# A falling copper particle: mass and drag from its displacements

## Problem

Copper spheres of diameter 50 nm fall through still nitrogen at 295 K. A camera records the vertical displacement $z$, counted downward, and one horizontal displacement $x$ of each sphere over a fixed time $t$. Series A is taken at 10 kPa, series B at 20 kPa, each with $N=$ 900 independent tracks. The readings below were made for this exercise and rounded to the last digit shown.

| Quantity | Series A | Series B |
|---|---|---|
| Pressure $p$ (kPa) | 10 | 20 |
| Tracking time $t$ (s) | 40 | 80 |
| Mean fall $\bar z$ (mm) | 1.26 | 1.22 |
| Horizontal mean square $A_x$ (mm²) | 1.70 | 1.81 |
| Vertical sample variance $A_z$ (mm²) | 1.79 | 1.74 |

Here $A_x=\sum x_i^2/N$ and $A_z=\sum(z_i-\bar z)^2/(N-1)$. The standard errors of the common calibrations are 1 % for the camera's length scale, 1 K for the temperature and 1 nm for the diameter. The gravitational acceleration is $g=$ 9.81 m/s², and a nitrogen molecule has the mass 28.01 amu.

1. Find the length $L$ at which the settling distance equals the one-axis rms diffusive displacement. Infer it from each series.
2. Derive the standard error of $L$ and combine the two series.
3. Infer the buoyancy-corrected mass $m_b$, the drag coefficients and the times at which $L$ is reached.
4. Infer the mean density of the sphere.
5. Test the data for a vertical gas drift common to both series.

**Premises.** The spheres are identical and uncharged. The drag is $-\zeta$ times the velocity relative to the gas, with a constant $\zeta$ at each pressure. The gas has one temperature and, until part 5, no drift. Tracks begin in steady fall, far from walls, and position readings add no random error apart from rounding. Displacements along $x$ and $z$ are independent Gaussian variables. All quoted errors are one standard error, carried through to first order.

## Solution

### Part 1. The length and its two estimates

Let $m$ be the mass of a sphere and $V$ its volume. The displaced gas has density $\rho_g$, so the net downward force is $m_bg$ with

$$m_b=m-\rho_gV .$$

In steady fall this force balances the mean drag:

$$v=\frac{m_bg}{\zeta},\qquad \langle z\rangle=vt .$$

The velocity fluctuation $u$ along one axis decays with the relaxation time $\tau=m/\zeta$, and equipartition fixes its mean square at $k_BT/m$. Its correlation function is therefore

$$\langle u(0)u(s)\rangle=\frac{k_BT}{m}e^{-s/\tau}.$$

Integrating the velocity twice gives the displacement variance

$$\sigma^2=2\int_0^t(t-s)\frac{k_BT}{m}e^{-s/\tau}\,ds
=2D\left[t-\tau\left(1-e^{-t/\tau}\right)\right],\qquad D=\frac{k_BT}{\zeta}.$$

The inertial term lowers the variance by a fraction smaller than $\tau/t$. The mass and drag found in part 3 give $\tau/t=$ 7.8 × 10⁻⁸ for series A and 2.0 × 10⁻⁸ for series B. Both lie below the statistical errors of part 2, so the diffusive form $\sigma^2=2Dt$ is used from here on.

Setting the fall equal to the rms displacement gives

$$vt_*=\sqrt{2Dt_*}\quad\Longrightarrow\quad t_*=\frac{2D}{v^2},$$

and the distance covered by then is

$$\boxed{L=vt_*=\frac{2D}{v}=\frac{2k_BT}{m_bg}}$$

The drag coefficient has cancelled. At fixed $T$ and $m_b$, a change of drag alters the time $t_*=L/v$ and leaves $L$ unchanged. Pressure enters $L$ through the gas density in $m_b$, an effect evaluated in part 3.

The data need not be taken at $t_*$. For any tracking time in the diffusive range,

$$\frac{\sigma^2}{\langle z\rangle}=\frac{2Dt}{vt}=L .$$

The length thus follows from a variance and a mean, without a clock reading.

Diffusion has the same variance along both axes, so $A_x$ and $A_z$ estimate the same $\sigma^2$. The standard error of $\ln(A_x/A_z)$ is $\sqrt{2/N+2/(N-1)}=$ 0.067. The data give −0.052 for series A and 0.039 for series B, both within one standard error of zero. The two variances are pooled according to their degrees of freedom:

$$S=\frac{NA_x+(N-1)A_z}{2N-1}.$$

This gives $S_A=$ 1.74 mm² and $S_B=$ 1.78 mm². With $L=S/\bar z$,

- series A: $L_A=$ 1.38 mm;
- series B: $L_B=$ 1.45 mm.

In both series the mean fall is smaller than the estimated $L$.

### Part 2. Errors of the length

For Gaussian displacements, $(2N-1)S/\sigma^2$ follows a chi-square distribution with $2N-1$ degrees of freedom. A chi-square variable with $\nu$ degrees of freedom has mean $\nu$ and variance $2\nu$. The relative variance of $S$ is therefore

$$a=\frac{2}{2N-1}.$$

The mean fall has variance $\sigma^2/N$. Its relative variance, with $S$ in place of $\sigma^2$, is

$$b=\frac{S}{N\bar z^2}=\frac{L}{N\bar z}.$$

The sample mean and sample variance of Gaussian data are independent, and $x$ is independent of $z$. Hence $S$ and $\bar z$ have independent errors. From $\delta\ln L=\delta\ln S-\delta\ln\bar z$ follows

$$\boxed{u_L^2=a+b=\frac{2}{2N-1}+\frac{L}{N\bar z}}$$

The first term depends on the number of tracks alone. The second falls as the tracking time grows. Their ratio is

$$\frac ba=\frac{L}{\bar z}\left(1-\frac1{2N}\right),$$

so for $N\gg1$ the two terms are equal when the mean fall equals $L$. Tracking beyond this point reduces the smaller of the two contributions.

The relative errors are 4.8 % for series A and 4.9 % for series B.

**Rounding.** A reading rounded in steps of $r$ has a rounding error spread evenly over a width $r$, with variance $r^2/12$. The steps here are 0.01 mm for $\bar z$ and 0.01 mm² for the variances. Taken as independent, the rounding errors contribute

$$u_r^2=\frac{r_z^2}{12\,\bar z^2}+\frac{r_S^2}{12\,S^2}\,\frac{N^2+(N-1)^2}{(2N-1)^2}.$$

This gives 0.26 % for series A and 0.26 % for series B, less than a tenth of the respective sampling error. Rounding is left out below.

**Combination.** The difference $\ln L_B-\ln L_A$ is 0.049, with standard error 0.069. The two lengths agree within one standard error, although the pressure differs by a factor of 2.0.

Let $w_j=1/u_{L,j}^2$. Minimising $\sum_jw_j(\ln L-\ln L_j)^2$ gives

$$\ln L=\frac{w_A\ln L_A+w_B\ln L_B}{w_A+w_B},\qquad u_{\rm stat}=\frac1{\sqrt{w_A+w_B}},$$

where the weights are held at their values from the data. The result is $L=$ 1.42 mm, with a statistical error of 3.5 %.

If the camera scale is wrong by a factor $c$, then $S$ changes by $c^2$ and $\bar z$ by $c$, so $L$ changes by $c$. This error is common to both series and is added after averaging:

$$L=\text{1.42}\pm\text{0.05}\ \text{mm}.$$

### Part 3. Mass, drag and crossover time

**Mass.** Solving the boxed length for the mass gives

$$m_b=\frac{2k_BT}{gL}.$$

The temperature error is independent of the other two, hence

$$\left(\frac{\delta m_b}{m_b}\right)^2=u_{\rm stat}^2+u_c^2+\left(\frac{\delta T}{T}\right)^2 .$$

The inferred mass is $m_b=$ 5.85 × 10⁻¹⁹ kg, with a relative error of 3.6 %.

Pooling the series treated $m_b$ as equal at both pressures. By the ideal-gas law $\rho_g=pm_{\mathrm{N_2}}/(k_BT)$, the displaced gas mass changes between the series by a fraction 1.3 × 10⁻⁵ of $m_b$. The length at the higher pressure is longer by this fraction, to first order. The shift is smaller than the statistical error of $L$, which justifies the pooling.

**Drag.** From $S=2Dt$ and $D=k_BT/\zeta$,

$$\zeta=\frac{2k_BTt}{S},\qquad
\left(\frac{\delta\zeta}{\zeta}\right)^2=a+4u_c^2+\left(\frac{\delta T}{T}\right)^2 .$$

The factor 4 arises because $S$ is an area. The results are

- $\zeta_A=$ 1.87 × 10⁻¹³ kg/s;
- $\zeta_B=$ 3.67 × 10⁻¹³ kg/s;
- relative error of each: 3.9 %.

In the ratio $\zeta_B/\zeta_A=t_BS_A/(t_AS_B)$ the scale and temperature errors cancel. Its value is 1.97 with standard error 0.09. A drag proportional to pressure would give 2.0, which lies within this error.

**Correlation.** Within one series, the mass estimate is proportional to $\bar z/S$ and the drag estimate to $t/S$. A statistical error in $S$ moves both in the same direction. The covariance of their logarithms is $a$, and their correlation coefficient is

$$\frac{a}{\sqrt{a+b}\,\sqrt a}=\sqrt{\frac{a}{a+b}},$$

which is 0.69 for series A. The settling velocity $v=m_bg/\zeta$ contains their ratio. Its relative variance is $(a+b)+a-2a=b$, in agreement with the direct estimate $v=\bar z/t$.

**Crossover time.** Substituting $L=S/\bar z$ and $v=\bar z/t$ into $t_*=L/v$ gives

$$t_*=\frac{St}{\bar z^2},\qquad
\left(\frac{\delta t_*}{t_*}\right)^2=a+4b .$$

The camera scale cancels, since numerator and denominator are both areas. Series A gives $t_*=$ 44 s with standard error 3.4 s. Series B gives 95 s with standard error 7.6 s. The larger drag lengthens the time, while the two estimates of $L$ agree.

The fall overtakes the rms displacement at the same distance $L$ for both drags, but later for the larger one. Plotted against time are the mean fall $m_bgt/\zeta$ and the one-axis rms displacement $\sqrt{2k_BTt/\zeta}$ at 295 K, with $m_b$ from the combined series and the drag fixed at $\zeta_A$ or $\zeta_B$. Because both pairs of curves use this common mass, their crossing times differ slightly from the single-series estimates of $t_*$.

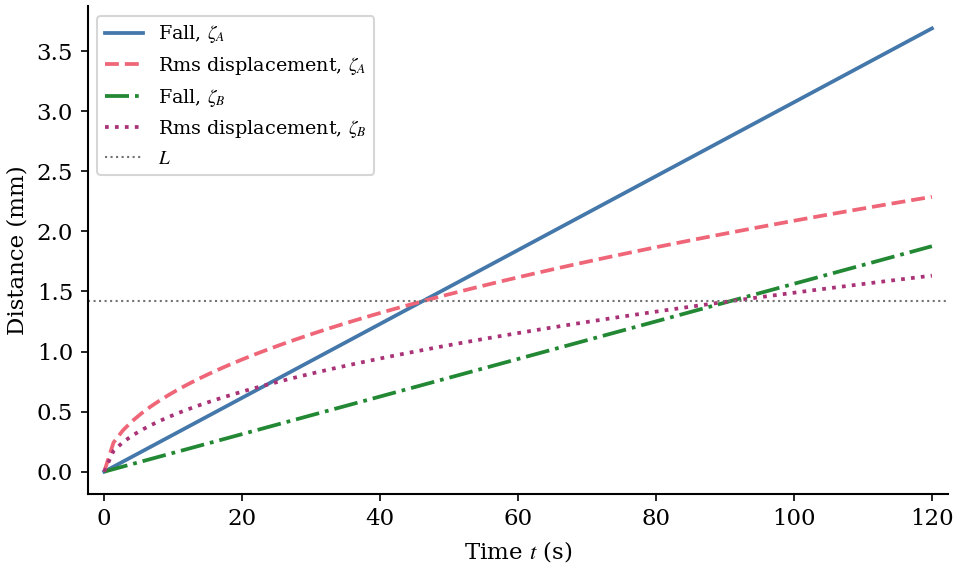

### Part 4. Mean density

The volume is $V=\pi d^3/6$, so

$$\rho=\frac{m_b}{V}+\rho_g .$$

At the pressure of series A the gas term is 0.114 kg/m³. It is smaller than the error of $\rho$, so the error can be taken from the first term. Since $V\propto d^3$,

$$\left(\frac{\delta\rho}{\rho}\right)^2=\left(\frac{\delta m_b}{m_b}\right)^2+9\left(\frac{\delta d}{d}\right)^2 .$$

The made-up data therefore imply

$$\rho=\text{8.9}\pm\text{0.6}\ \text{g/cm}^3 .$$

The diameter contributes 6.0 % and the mass 3.6 %. The diameter is the larger source of error. More tracks would reduce the statistical part of the mass error and leave the diameter term unchanged.

### Part 5. Test for gas drift

Let the gas move downward with velocity $U$. The mean fall becomes $(v+U)t$, while the variance stays $2Dt$. An analysis that sets $U=0$ then returns the mass $m_b(1+U/v)$. With $v=\bar z/t$, a drift of 1 µm/s would shift the mass by 3.2 % in series A and by 6.6 % in series B. This difference between the series makes the drift measurable.

Define $W=\bar z/t$ and $q=S/t$. Since $q=2D$ and $v=2D/L$,

$$W=Kq+U,\qquad K=\frac1L .$$

Two pressures give two points on this line:

$$K=\frac{W_A-W_B}{q_A-q_B},\qquad
U=\frac{q_AW_B-q_BW_A}{q_A-q_B}.$$

To carry the errors through, set $\epsilon_j=\delta W_j-K\,\delta q_j$. Differentiation gives

$$\delta K=\frac{\epsilon_A-\epsilon_B}{q_A-q_B},\qquad
\delta U=\frac{q_A\epsilon_B-q_B\epsilon_A}{q_A-q_B}.$$

The variance of $\epsilon_j$ is

$$\eta_j^2=\frac{S_j}{Nt_j^2}+K^2q_j^2a ,$$

and the two series are independent, so

$$u_U=\frac{\sqrt{q_A^2\eta_B^2+q_B^2\eta_A^2}}{q_A-q_B},\qquad
u_K=\frac{\sqrt{\eta_A^2+\eta_B^2}}{q_A-q_B}.$$

The data give $U=$ -1.6 µm/s with standard error 2.3 µm/s. The drift is compatible with zero within one standard error.

If $U$ is nevertheless left free, the length is $1/K=$ 1.32 mm with a statistical error of 11 %. With $U=0$ as a premise, that error is 3.5 %. The difference is the price of determining the drift from the same data.

## Answers

With zero gas drift:

- crossover length: $L=$ 1.42 mm;
- buoyancy-corrected mass: $m_b=$ 5.85 × 10⁻¹⁹ kg, relative error 3.6 %;
- drag coefficient at 10 kPa: $\zeta_A=$ 1.87 × 10⁻¹³ kg/s, relative error 3.9 %;
- time to reach the crossover at 10 kPa: $t_*=$ 44 s, relative error 7.7 %.